Why does a purged filter shed particles as 1/t when every particle detaches at a first-order rate?

I am modelling the particles that come off a sintered nickel gas filter while it is purged with clean nitrogen at a volume flow Q. In my model N₀ particles sit on the pore walls at the start. Each is held by an energy barrier, and the barriers are spread uniformly over a range of width W. Release is thermal and first order, and a released particle is not caught again. The concentration in the effluent is then supposed to be

c(t) = N₀kT/(QWt)

between the fastest and the slowest release times.

I have three difficulties with this. First-order release gives exponentials, so where does a power law come from? Why does the formula contain neither the attempt frequency nor an Arrhenius factor? And how can a finite number of particles give a 1/t curve, whose time integral diverges at both ends? Can it be derived in two independent ways, so that I can see which assumptions carry the result?

Answer

Your formula is the middle part of a curve that is finite at t = 0 and accounts for N₀ particles in total. With τ₁ and τ₂ the mean release times for the lowest and the highest barrier, the whole curve is

c(t) = [N₀kT/(QWt)] B(t),   B(t) = exp(−t/τ₂) − exp(−t/τ₁).   (1)

The factor B is close to 1 for τ₁ ≪ t ≪ τ₂. The first derivation below solves a rate equation for each barrier and adds up the results. The second uses no rate equation and counts release times on a logarithmic axis.

Premises and conventions

Here k is Boltzmann's constant, T is the absolute temperature of the filter, and t is the time since the purge began. Particle numbers and concentrations are statistical means.

P1. Flat spectrum. At t = 0 there are N₀ attached particles, with barriers distributed uniformly between E₁ and E₂ = E₁ + W. The number per unit barrier energy is N₀/W. The barriers are those that apply in the steady nitrogen flow, and each particle keeps its barrier until it leaves.

P2. Thermal activation. The temperature is constant, and a particle with barrier E has the release time scale

τ(E) = (1/ν) exp(E/kT),   (2)

with one attempt frequency ν for all particles. Writing τ₁ = τ(E₁) and τ₂ = τ(E₂), we have

Λ ≡ ln(τ₂/τ₁) = W/kT.   (3)

P3. First-order release. An attached particle leaves in the next interval dt with probability λ(E) dt, where λ(E) = 1/τ(E), however long it has already waited. Its mean waiting time is τ(E).

P4. No recapture and no supply. The incoming nitrogen carries no particles, and every released particle reaches the outlet. All particles take the same transit time, which is subtracted from the clock at the outlet. The flow Q is constant and is referred to the pressure and temperature at which c is quoted.

Let R(t) be the number of particles released per unit time. By P4 the R dt particles released during dt leave in the gas volume Q dt, so

c(t) = R(t)/Q.   (4)

Both derivations therefore have to find R(t).

Derivation 1: rate equations, summed over the barriers

Let n(E,t) dE be the number of particles still attached at time t with barriers between E and E + dE. By P3 each such class loses particles in proportion to its population, and by P4 it gains none:

∂n/∂t = −λ(E) n.   (5)

P1 gives the initial value n(E,0) = N₀/W, so for E₁ ≤ E ≤ E₂

n(E,t) = (N₀/W) exp[−λ(E)t].   (6)

Each class thus decays exponentially, as you expected. The total release rate is the sum of the losses of all classes:

R(t) = (N₀/W) ∫ λ(E) exp[−λ(E)t] dE,   from E = E₁ to E₂.   (7)

At fixed t > 0, change the variable to

u = λ(E)t = νt exp(−E/kT).

Then du = −u dE/kT. Since λ = u/t, this gives

λ dE = −(kT/t) du.

The lower limit E₁ becomes u = t/τ₁, and the upper limit E₂ becomes the smaller value u = t/τ₂. Reversing the limits absorbs the minus sign:

R(t) = [N₀kT/(Wt)] ∫ exp(−u) du,   from u = t/τ₂ to t/τ₁.

The integral is elementary, and

R(t) = [N₀kT/(Wt)] [exp(−t/τ₂) − exp(−t/τ₁)].   (8)

Division by Q gives (1). For t ≫ τ₁ the second exponential tends to 0, and for t ≪ τ₂ the first tends to 1. Where both conditions hold,

c(t) ≈ N₀kT/(QWt).   (9)

The integrand of (7) also shows which particles are leaving at a given moment. Define E*(t) as the barrier whose time scale equals the elapsed time:

E*(t) = kT ln(νt).   (10)

With z = (E − E*)/kT we have u = exp(−z). The surviving fraction in (6) becomes exp[−exp(−z)], which rises from 0 to 1 as z passes through zero. The spectrum is therefore emptied up to a front at E*, and the width of that front is of order kT. The integrand of (7) becomes

λ exp(−λt) = (1/t) exp[−z − exp(−z)].

As a function of z, the factor after 1/t has its maximum at z = 0 and has unit area. Its shape does not depend on time. The front thus moves up the spectrum without changing shape, at the speed

dE*/dt = kT/t.

While the whole front lies inside the spectrum, it sweeps through N₀/W particles per unit energy, and the release rate is (N₀/W)(kT/t).

This settles your first two questions. The power law arises because the particles leaving at time t are those whose own time scale is about t, so that successive exponentials take over from one another. The attempt frequency shifts the position of the front by a constant and leaves its speed unchanged. In a flat spectrum every position has the same density of particles, so ν drops out. The Arrhenius factor drops out because at the front exp(−E*/kT) equals 1/(νt), whatever the temperature.

Derivation 2: counting release times on a logarithmic axis

Start again from P1, P2 and P4, and set P3 aside for the moment. Pick one particle at random and call the time at which it leaves θ. Write

θ = X τ(E),   (11)

where the positive, finite random number X is the particle's waiting time in units of its own time scale. In place of P3, assume that the distribution of X is the same for all barriers, so that X and E are independent. Describe it by the survival function

S(x) = probability that X > x.

Take S to be continuous. It falls from S(0) = 1 to 0 as x → ∞, and its form is otherwise left open.

Step 1. Measure time on the logarithmic axis y = ln(t/τ₁). By (2) and (11), the particle leaves at the position

ln(θ/τ₁) = ln X + (E − E₁)/kT.   (12)

The last term is distributed uniformly between 0 and Λ = W/kT, by P1.

Step 2. Sort the particles into groups by their value of X, and take the group with X = x. Because X and E are independent, the barriers within this group are still uniformly distributed. By (12), the group's release events cover the interval

ln x < y < ln x + Λ

uniformly, with probability density 1/Λ inside it and zero outside. Every group produces a rectangle of the same height 1/Λ and the same length Λ. The groups differ in where the rectangle starts.

Step 3. Fix a time t, and hence a point y. A group contributes at that point if its rectangle covers it, which means xτ₁ < t < xτ₂, or

t/τ₂ < x < t/τ₁.

The fraction of particles whose X lies in this range is S(t/τ₂) − S(t/τ₁). Each contributing group has the density 1/Λ. By the law of total probability, the probability density of release events on the logarithmic axis is

p(y) = [S(t/τ₂) − S(t/τ₁)]/Λ.   (13)

Step 4. Return to ordinary time. The mean number of particles leaving in dy is N₀ p(y) dy, and dy = dt/t, so R = N₀ p/t. With Λ = W/kT and (4),

c(t) = [N₀kT/(QWt)] [S(t/τ₂) − S(t/τ₁)].   (14)

As t/τ₂ → 0 the first term in the last bracket tends to 1, and as t/τ₁ → ∞ the second tends to 0. This gives (9) without any use of the form of S. In this picture a spectrum that is flat in E is flat in ln t, and equal numbers of events per unit of ln t mean a rate proportional to 1/t.

Step 5. To find the shape of the two ends, bring back P3. A particle without memory has the same chance of surviving a further interval whatever its age, so

S(x + x′) = S(x) S(x′).

Then ln S is additive and monotonic, and hence linear: S(x) = exp(−bx) with a constant b > 0. The mean of X is 1/b. Since τ(E) is the mean waiting time, b = 1. Putting S(x) = exp(−x) into (14) gives (1), in agreement with the first derivation at every t > 0.

What each route assumes

Route 1 needs first-order kinetics from its first line, since (5) is P3 written for a population. It uses P1 as the initial condition and P2 in the change of variable. In return it gives the population n(E,t) that remains on the filter, including the position and shape of the front.

Route 2 needs less for the inverse-time law. It assumes that the barrier sets the scale of the waiting time through (2) and has no other influence on its distribution. P3 enters in the last step, where it fixes the ends of the curve. The route adds the probabilities of single particles, so its mean result holds even if the release times of different particles are correlated. Three consequences follow from (14).

First, the last bracket in (14) is a probability. For every S, the inverse-time law is therefore an upper bound on c(t).

Second, release need not be a single step. Suppose a particle must pass two independent first-order steps in succession, each with mean duration τ(E). Then X is the sum of two unit exponential variables. Its density is their convolution, x exp(−x), and S(x) = (1 + x) exp(−x). The ends of the curve change, while (9) keeps its form and its coefficient.

Third, the attempt frequency need not be common to all particles. A particle with its own frequency ν′ has its waiting time multiplied by ν/ν′, and this factor can be absorbed into X. If ν′ is independent of E, (14) still holds with the new S. Equation (9) then applies at those times for which nearly all values of X lie between t/τ₂ and t/τ₁.

The two routes share the remaining premises, and each of these controls a definite feature of the result.

Flatness sets the exponent. Replace N₀/W in (7) by a sloping density g₁ exp[−(E − E₁)/E₀], with g₁ and E₀ positive constants, and put a = kT/E₀. The new exponential factor equals (uτ₁/t)^a, so the same change of variable gives

R(t) = (g₁kT/t) (τ₁/t)^a ∫ u^a exp(−u) du,   from u = t/τ₂ to t/τ₁.

For τ₁ ≪ t ≪ τ₂ the integral tends to the gamma function Γ(1 + a), and the concentration falls as 1/t^(1+a). The inverse-time law is the limit a → 0.

The Arrhenius law sets the coefficient. The factor kT entered both routes as the reciprocal of the slope d(ln τ)/dE. Suppose the attempt frequency grows with the barrier as ν exp[(E − E₁)/ε], with a constant ε > kT. The slope becomes 1/kT − 1/ε. The decay is still 1/t between the new shortest and longest time scales, but kT in the coefficient is replaced by kT/(1 − kT/ε).

The moment at which the spectrum is flat sets the origin of time. If the filter has already been purged for a time t₀ under the same conditions and the clock is then restarted, t in (1) is replaced by t + t₀. Inside the window the concentration is then proportional to 1/(t + t₀).

P4 converts the release rate into a concentration. If each released particle instead reached the outlet with a fixed probability η and were otherwise trapped for good, (4) would read c = ηR/Q, and N₀ in the result would be replaced by ηN₀.

The two ends and the total number

Your third question concerns the ends of the curve, so return to P1–P4 and equation (1). The relative amount by which c falls short of the inverse-time law is 1 − B. Because 1 − exp(−x) ≤ x,

0 < 1 − B(t) ≤ t/τ₂ + exp(−t/τ₁).   (15)

For 5τ₁ ≤ t ≤ τ₂/100, the shortfall is therefore below 1.7 %. I will use this range as the window of the law. By (3), it exists if W/kT exceeds 6.21.

At early times, expanding both exponentials gives B ≈ t(1/τ₁ − 1/τ₂). The factor t cancels the 1/t, and the concentration starts from the finite value

c(0) = [N₀kT/(QW)] (1/τ₁ − 1/τ₂).   (16)

At late times B < exp(−t/τ₂), so the curve is cut off exponentially beyond τ₂. If W → 0 at fixed E₁, the window disappears and (1) tends to [N₀/(Qτ₁)] exp(−t/τ₁), the single exponential of a single barrier.

To count all the particles, write B(t)/t as the integral of exp(−λt) over λ from 1/τ₂ to 1/τ₁. The integrand is positive, so the order of integration may be exchanged. Integrating over t from 0 to ∞ first gives 1/λ, and integrating that over λ gives ln(τ₂/τ₁) = W/kT. Hence

∫ Qc(t) dt = (N₀kT/W)(W/kT) = N₀,   from t = 0 to ∞.

Neither divergence occurs in the full curve. Between two times t′ and t″ inside the window, the number shed is

ΔN ≈ (N₀kT/W) ln(t″/t′),   (17)

with the same bound on the relative shortfall. Each tenfold increase of the purge time removes the same number of particles, (N₀kT/W) ln 10. Inside the window the product Qct/kT gives the spectral density N₀/W, and it does not separate N₀ from W.

Numbers for a model filter

Take a purge at 300 K with Q = 500 cm³/s. Assume N₀ = 10⁶ particles, barriers from E₁ = 0.6 eV to E₂ = 1.1 eV, and ν = 10¹⁰ s⁻¹. These four values are assumed parameters, so the results belong to the model and are not properties of nickel.

Then kT = 25.9 meV and W/kT = 19.3. The extreme release times are τ₁ = 1.20 s and τ₂ = 3.01 × 10⁸ s, and the window runs from 6.01 s to 3.01 × 10⁶ s. The coefficient N₀kT/(QW) is 1.03 × 10⁸ s/m³, and the initial concentration from (16) is 8.61 × 10⁷ m⁻³.

t (s)  |  law (9) (m⁻³)  |  full curve (1) (m⁻³)  |  B
0.1  |  1.03 × 10⁹  |  8.26 × 10⁷  |  0.0799
1  |  1.03 × 10⁸  |  5.84 × 10⁷  |  0.5651
10  |  1.03 × 10⁷  |  1.03 × 10⁷  |  0.9998
1000  |  1.03 × 10⁵  |  1.03 × 10⁵  |  1.0000
10⁵  |  1030  |  1030  |  0.9997
10⁷  |  10.3  |  10.0  |  0.9674
10⁹  |  0.103  |  0.00375  |  0.0362

Inside the window each decade of time removes 1.19 × 10⁵ particles, or 11.9 % of the initial load. By (9), reaching a target of 1000 particles per m³ takes 1.03 × 10⁵ s, and a target ten times lower takes ten times as long. Both times lie inside the window.

The effluent concentration c of this model filter at 300 K and Q = 500 cm³/s is plotted against the purge time on logarithmic axes, from both the full curve (1) and the inverse-time law (9). The two coincide along a line of slope −1 over most of the range between τ₁ = 1.20 s and τ₂ = 3.01 × 10⁸ s. The full curve levels off at c(0) before τ₁ and is cut off exponentially beyond τ₂, so it falls below the law at just the two ends where the integral of 1/t would diverge.

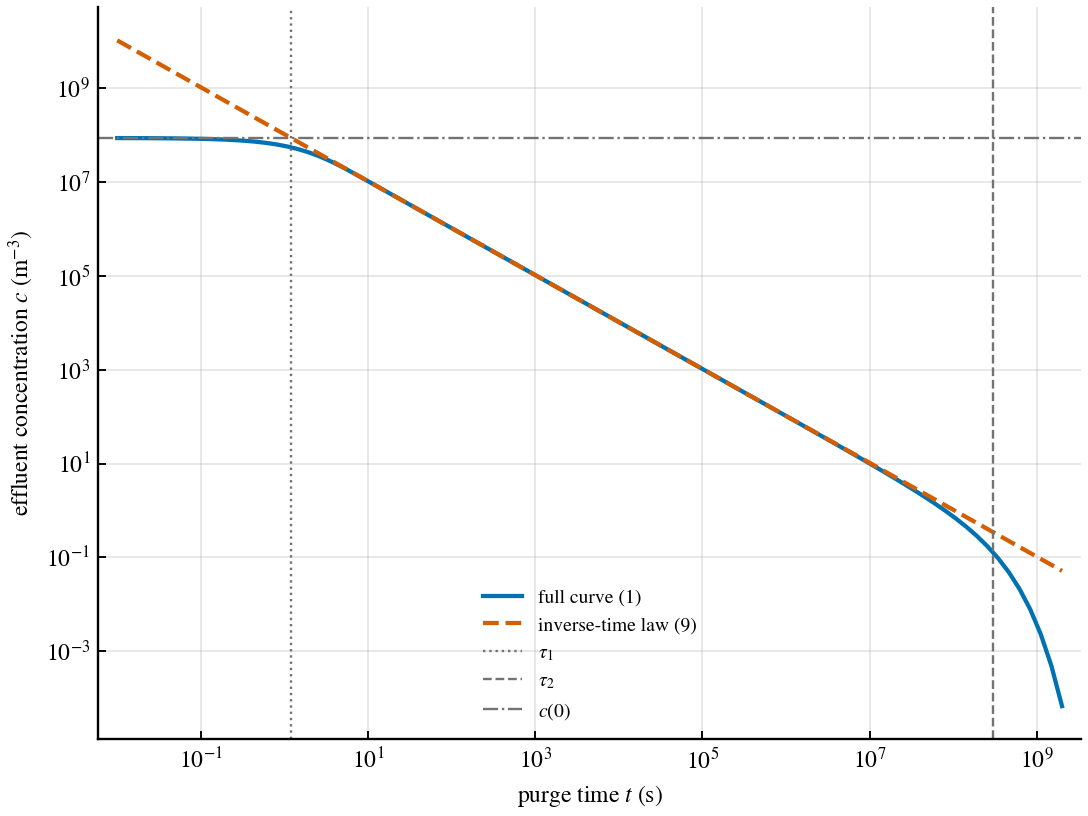

Now purge a second filter, with the same initial spectrum, at 350 K, keeping Q and the reference conditions for c unchanged. Its window runs from 0.218 s to 6910 s, so t = 1000 s lies inside both windows. At that time the front in the cooler filter stands at E* = 0.774 eV. A particle with this barrier has a rate constant 72 times larger in the warmer filter. By then, however, the front in the warmer filter has moved on to 0.903 eV. The ratio of the two effluent concentrations from (1) is 1.165, against the ratio of absolute temperatures, 1.167, that (9) predicts. Heating thus raises the concentration at a given time inside both windows in proportion to T, while it shortens the time τ₂ at which the shedding is cut off from 3.01 × 10⁸ s to 6.91 × 10⁵ s.